# Effective Duffing coefficient of a curved bridge

A free oscillation with a quadratic and a cubic restoring term obeys

$$\ddot x+\omega_0^2x+\alpha_2x^2+\alpha_3x^3=0,\qquad \omega_0>0 .$$

Here $x$ is the displacement from equilibrium, dots are time derivatives, and $\alpha_2,\alpha_3$ are real constants per unit modal mass. Let $a$ be the amplitude of the fundamental harmonic. The angular frequency is

$$\omega=\omega_0+\frac{3\alpha_{\rm eff}}{8\omega_0}a^2+O(a^4),\qquad
\alpha_{\rm eff}=\alpha_3-\frac{10\,\alpha_2^2}{9\,\omega_0^2}.$$

For nonzero $\alpha_2$ the quadratic term enters as a square with a minus sign, so its contribution at order $a^2$ lowers the frequency for either sign of $\alpha_2$. The total shift at this order has the sign of $\alpha_{\rm eff}$: the oscillation hardens if $\alpha_3>10\alpha_2^2/(9\omega_0^2)$ and softens if $\alpha_3$ is smaller than that.

## Where the two coefficients come from

Take a model of an initially curved aluminium nitride bridge: a shallow elastic beam of length $L$, thickness $h$ and rectangular cross-section of area $A$, clamped at both ends, with Young's modulus $E$ and density $\rho$. Its curved rest shape is free of stress. Damping, drive and piezoelectric coupling are left out of the model. So is axial inertia, which makes the axial force uniform along the beam.

Let one shape describe both the initial curve and the motion:

$$\phi(s)=\tfrac12\left[1-\cos\frac{2\pi s}{L}\right],\qquad w_{\rm i}=h_0\phi,\qquad w=(h_0+x)\phi .$$

The initial rise at midspan is $h_0\ge 0$, and positive $x$ increases the rise. The integrals over the span are

$$\int_0^L\phi^2ds=\frac{3L}{8},\qquad \int_0^L\phi'^2ds=\frac{\pi^2}{2L},\qquad \int_0^L\phi''^2ds=\frac{2\pi^4}{L^3}.$$

The ends are fixed, so the axial strain is

$$\varepsilon=\frac1{2L}\int_0^L\left(w'^2-w_{\rm i}'^2\right)ds=\frac{\pi^2}{4L^2}\left(2h_0x+x^2\right).$$

With the second moment of area $I=Ah^2/12$, the bending energy is $EI\pi^4x^2/L^3$ and the stretching energy is $EAL\varepsilon^2/2$. Dividing their sum by the modal mass $3\rho AL/8$ gives the potential per unit mass

$$V(x)=\Lambda\left[\left(\frac{h^2}{12}+\frac{h_0^2}{8}\right)x^2+\frac{h_0}{8}x^3+\frac{x^4}{32}\right],\qquad \Lambda=\frac{8\pi^4E}{3\rho L^4}.$$

The equation of motion $\ddot x=-V'(x)$ then has the coefficients

$$\omega_0^2=\Lambda\left(\frac{h^2}{6}+\frac{h_0^2}{4}\right),\qquad \alpha_2=\frac{3\Lambda h_0}{8},\qquad \alpha_3=\frac{\Lambda}{8}.$$

Stretching supplies the cubic term. The initial curve makes stretching differ between upward and downward motion, and this supplies the quadratic term.

## Derivation 1: expansion of the motion

Use the phase $\tau=\omega t$ as the independent variable, with primes for $d/d\tau$ in this section:

$$\omega^2x''+\omega_0^2x+\alpha_2x^2+\alpha_3x^3=0.$$

Expand both the motion and its frequency in the amplitude (the Lindstedt–Poincaré method):

$$x=a x_1+a^2x_2+a^3x_3+\dots,\qquad \omega=\omega_0+a\omega_1+a^2\omega_2+\dots$$

Choose the time origin at a maximum of $x$. The equation is unchanged by time reversal, so the motion is even in $\tau$ and its series contains cosines. Since $a$ is defined as the whole amplitude of $\cos\tau$, the functions $x_2$ and $x_3$ contain no $\cos\tau$.

**Order $a$.** The equation $x_1''+x_1=0$ gives $x_1=\cos\tau$.

**Order $a^2$.** Collecting terms,

$$\omega_0^2(x_2''+x_2)=2\omega_0\omega_1\cos\tau-\frac{\alpha_2}{2}(1+\cos2\tau).$$

A $\cos\tau$ term on the right would produce a response proportional to $\tau\sin\tau$, which is not periodic. Hence $\omega_1=0$. The remaining terms give

$$x_2=-\frac{\alpha_2}{2\omega_0^2}+\frac{\alpha_2}{6\omega_0^2}\cos2\tau .$$

The first term is a shift of the mean position; the second is a second harmonic.

**Order $a^3$.** With $\omega_1=0$,

$$\omega_0^2(x_3''+x_3)=2\omega_0\omega_2\cos\tau-2\alpha_2x_1x_2-\alpha_3x_1^3 .$$

The two products are

$$2\alpha_2x_1x_2=\frac{\alpha_2^2}{\omega_0^2}\left[-\cos\tau+\frac16(\cos\tau+\cos3\tau)\right]
=\frac{\alpha_2^2}{\omega_0^2}\left[-\frac56\cos\tau+\frac16\cos3\tau\right],$$

$$\alpha_3x_1^3=\alpha_3\left[\frac34\cos\tau+\frac14\cos3\tau\right].$$

Periodicity again requires the total coefficient of $\cos\tau$ to vanish:

$$2\omega_0\omega_2+\frac{5\alpha_2^2}{6\omega_0^2}-\frac{3\alpha_3}{4}=0 .$$

Therefore

$$\omega_2=\frac{3\alpha_3}{8\omega_0}-\frac{5\alpha_2^2}{12\omega_0^3}
=\frac{3}{8\omega_0}\left(\alpha_3-\frac{10\alpha_2^2}{9\omega_0^2}\right),$$

which is the stated coefficient. The $\cos3\tau$ terms fix the remaining part of the motion:

$$x_3=\left(\frac{\alpha_2^2}{48\omega_0^4}+\frac{\alpha_3}{32\omega_0^2}\right)\cos3\tau .$$

The calculation also separates the quadratic contribution into two parts. The mean shift contributes $-\alpha_2^2/(2\omega_0^3)$ to $\omega_2$, and the second harmonic contributes $+\alpha_2^2/(12\omega_0^3)$. Their sum is $-5\alpha_2^2/(12\omega_0^3)$. Keeping the mean shift but dropping the second harmonic would thus overstate the lowering by a factor of $6/5$.

## Derivation 2: energy and the period

This route starts from the conserved energy per unit mass,

$$\tfrac12\dot x^2+V(x)=\tfrac12\omega_0^2U^2,\qquad
V(x)=\frac{\omega_0^2x^2}{2}+\frac{\alpha_2x^3}{3}+\frac{\alpha_3x^4}{4}.$$

The constant $U>0$ labels the energy. Define a new coordinate $u$, with the sign of $x$, in which the potential is a parabola:

$$\tfrac12\omega_0^2u^2=V(x).$$

**Period as an average.** In terms of $u$ the speed satisfies $\dot x^2=\omega_0^2(U^2-u^2)$. Put $u=U\sin\theta$, with $\theta$ increasing by $2\pi$ in one cycle. Then

$$\dot x=\omega_0U\cos\theta,\qquad dx=\frac{dx}{du}\,U\cos\theta\,d\theta,\qquad
dt=\frac{dx}{\dot x}=\frac1{\omega_0}\frac{dx}{du}\,d\theta .$$

The factor $\cos\theta$ cancels, so the turning points cause no singularity. The period is

$$T=\frac1{\omega_0}\int_0^{2\pi}\left.\frac{dx}{du}\right|_{u=U\sin\theta}d\theta .$$

**Coordinate map.** Taking the square root of its definition gives

$$u=x\sqrt{1+\frac{2\alpha_2}{3\omega_0^2}x+\frac{\alpha_3}{2\omega_0^2}x^2}
=x+c_2x^2+c_3x^3+\dots,$$

$$c_2=\frac{\alpha_2}{3\omega_0^2},\qquad
c_3=\frac{\alpha_3}{4\omega_0^2}-\frac{\alpha_2^2}{18\omega_0^4}.$$

Insert the inverse series $x=u+b_2u^2+b_3u^3+\dots$ and match powers of $u$. The second power gives $b_2+c_2=0$, and the third gives $b_3+2c_2b_2+c_3=0$. Hence

$$b_2=-\frac{\alpha_2}{3\omega_0^2},\qquad
b_3=2c_2^2-c_3=\frac{5\alpha_2^2}{18\omega_0^4}-\frac{\alpha_3}{4\omega_0^2}.$$

**Integration.** The derivative is $dx/du=1+2b_2u+3b_3u^2+\dots$. Odd powers of $\sin\theta$ integrate to zero over the cycle, and $\sin^2\theta$ has the mean $1/2$. Thus

$$T=\frac{2\pi}{\omega_0}\left[1+\frac32b_3U^2+O(U^4)\right].$$

**From energy to amplitude.** Half the peak-to-peak excursion is

$$\frac{x(U)-x(-U)}2=U+b_3U^3+\dots$$

The fundamental amplitude $a$ equals this half excursion up to terms of third order, because a constant and a second harmonic cancel in the difference between the extremes. Hence $U^2=a^2+O(a^4)$, and

$$\omega=\frac{2\pi}{T}=\omega_0-\frac32\omega_0b_3a^2+O(a^4)
=\omega_0+\left(\frac{3\alpha_3}{8\omega_0}-\frac{5\alpha_2^2}{12\omega_0^3}\right)a^2+O(a^4).$$

This is the same result, obtained from the period integral instead of a condition on the harmonics.

## What each route assumes

Both routes assume a free, undamped oscillation about a stable equilibrium, constant coefficients, and an amplitude small enough for the series to be cut at the orders shown.

**The expansion of the motion** assumes that a periodic solution exists and that its shape and frequency can be expanded in powers of $a$. It fixes the frequency by periodicity and makes no use of the energy. It also delivers the mean shift and the harmonics.

**The energy route** assumes that the force derives from a potential and that $u$ increases with $x$ between the turning points. The second condition holds if $xV'(x)>0$ for $x\ne0$ in that interval. The orbit is then closed, so this route proves the periodicity that the first one assumes.

For the bridge, $V'(x)/x=\omega_0^2+\alpha_2x+\alpha_3x^2$ is positive at every $x$ if $\alpha_2^2<4\alpha_3\omega_0^2$. Inserting the coefficients turns this into $h_0^2<16h^2/3$.

A force term in $x^4$ or a higher power leaves the result at order $a^2$ unchanged. It first enters the expansion of the motion at order $a^4$, and it first enters the map $u(x)$ at order $x^4$, leaving $b_3$ as it is.

## Result for the curved bridge

Substituting the bridge coefficients gives

$$\alpha_{\rm eff}=\frac{\Lambda}{4}\,\frac{h^2-6h_0^2}{2h^2+3h_0^2}.$$

The shift at order $a^2$ vanishes at the rise $h_0=h/\sqrt6$. A flatter bridge hardens, and a more strongly curved one softens. Within this model the crossover does not depend on $E$, $\rho$ or $L$, since these enter through the common factor $\Lambda$.

For numerical work, define the pure number

$$\kappa=\frac{\alpha_{\rm eff}h^2}{\omega_0^2}
=\frac{3h^2(h^2-6h_0^2)}{(2h^2+3h_0^2)^2}.$$

Through order $a^2$ the relative shift is then

$$\frac{\omega-\omega_0}{\omega_0}=\frac38\,\kappa\left(\frac ah\right)^2 .$$

Consider two bridges with thickness 1000 nm, a span of 100 thicknesses and an amplitude of 100 nm. The model uses an assumed modulus of 300 GPa and an assumed density of 3300 kg/m³. The crossover rise is 408 nm.

The shift can be tested against a period integral that uses no series in $a$. Let $c$ be the midpoint between the turning points and let $a$ now be half their separation. Equal potential at $c+a$ and $c-a$ requires

$$\omega_0^2c+\alpha_2c^2+\alpha_3c^3+\left(\frac{\alpha_2}{3}+\alpha_3c\right)a^2=0 .$$

With $x=c+a\sin\theta$, the energy equation becomes $\dot x^2=a^2\cos^2\theta\,K(\theta)$, and the period is

$$T=2\int_{-\pi/2}^{\pi/2}\frac{d\theta}{\sqrt{K(\theta)}},$$

$$K=\omega_0^2+2\alpha_2c+3\alpha_3c^2+2\left(\frac{\alpha_2}{3}+\alpha_3c\right)a\sin\theta+\frac{\alpha_3a^2}{2}(1+\sin^2\theta).$$

| Quantity | Flatter bridge | More curved bridge |
|---|---:|---:|
| Initial rise $h_0$ (nm) | 200 | 600 |
| $\omega_0/2\pi$ (MHz) | 1.03 | 1.24 |
| $\kappa$ | 0.507 | −0.367 |
| Shift from $\alpha_{\rm eff}$ (kHz) | 1.96 | −1.70 |
| Shift from the period integral (kHz) | 1.96 | −1.68 |

The two calculations of the shift differ by 0.35 % for the flatter bridge and by 1.2 % for the more curved one. The change of sign comes from the initial rise, because all other inputs are equal.

The plot below shows $\kappa$ against the initial rise for a thickness of 1000 nm, together with its cubic part $\alpha_3h^2/\omega_0^2$ and its quadratic part $-10\alpha_2^2h^2/(9\omega_0^4)$. The cubic part stays positive, while the quadratic part starts from zero in a flat beam and is negative at every other rise. They cancel at 408 nm, and beyond that rise the quadratic part is the larger in magnitude.

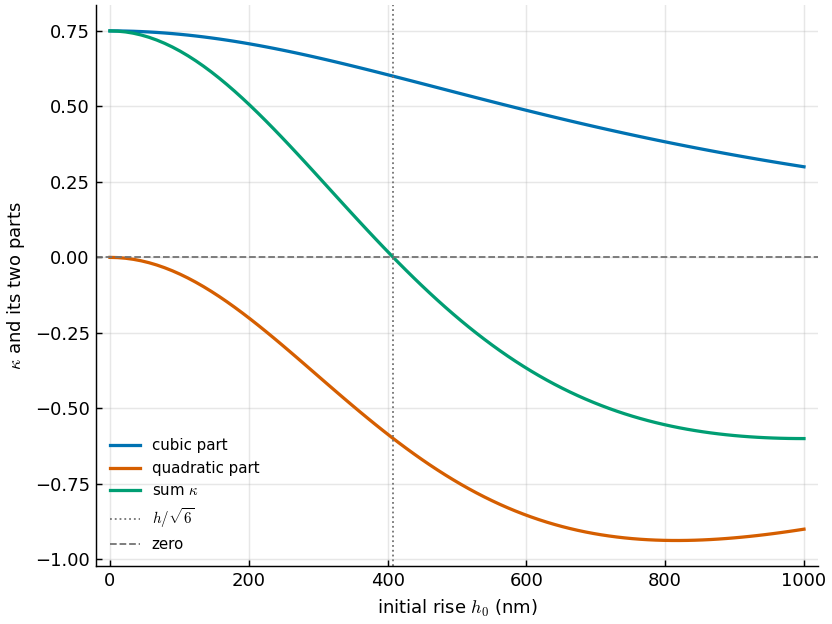

In the more curved bridge the mean position moves by $-\alpha_2a^2/(2\omega_0^2)$, which is −4.38 nm. The minus sign means that the vibrating bridge is, on average, flatter than the bridge at rest. Its cubic coefficient is positive, yet its frequency falls with amplitude: the quadratic contribution outweighs the cubic one.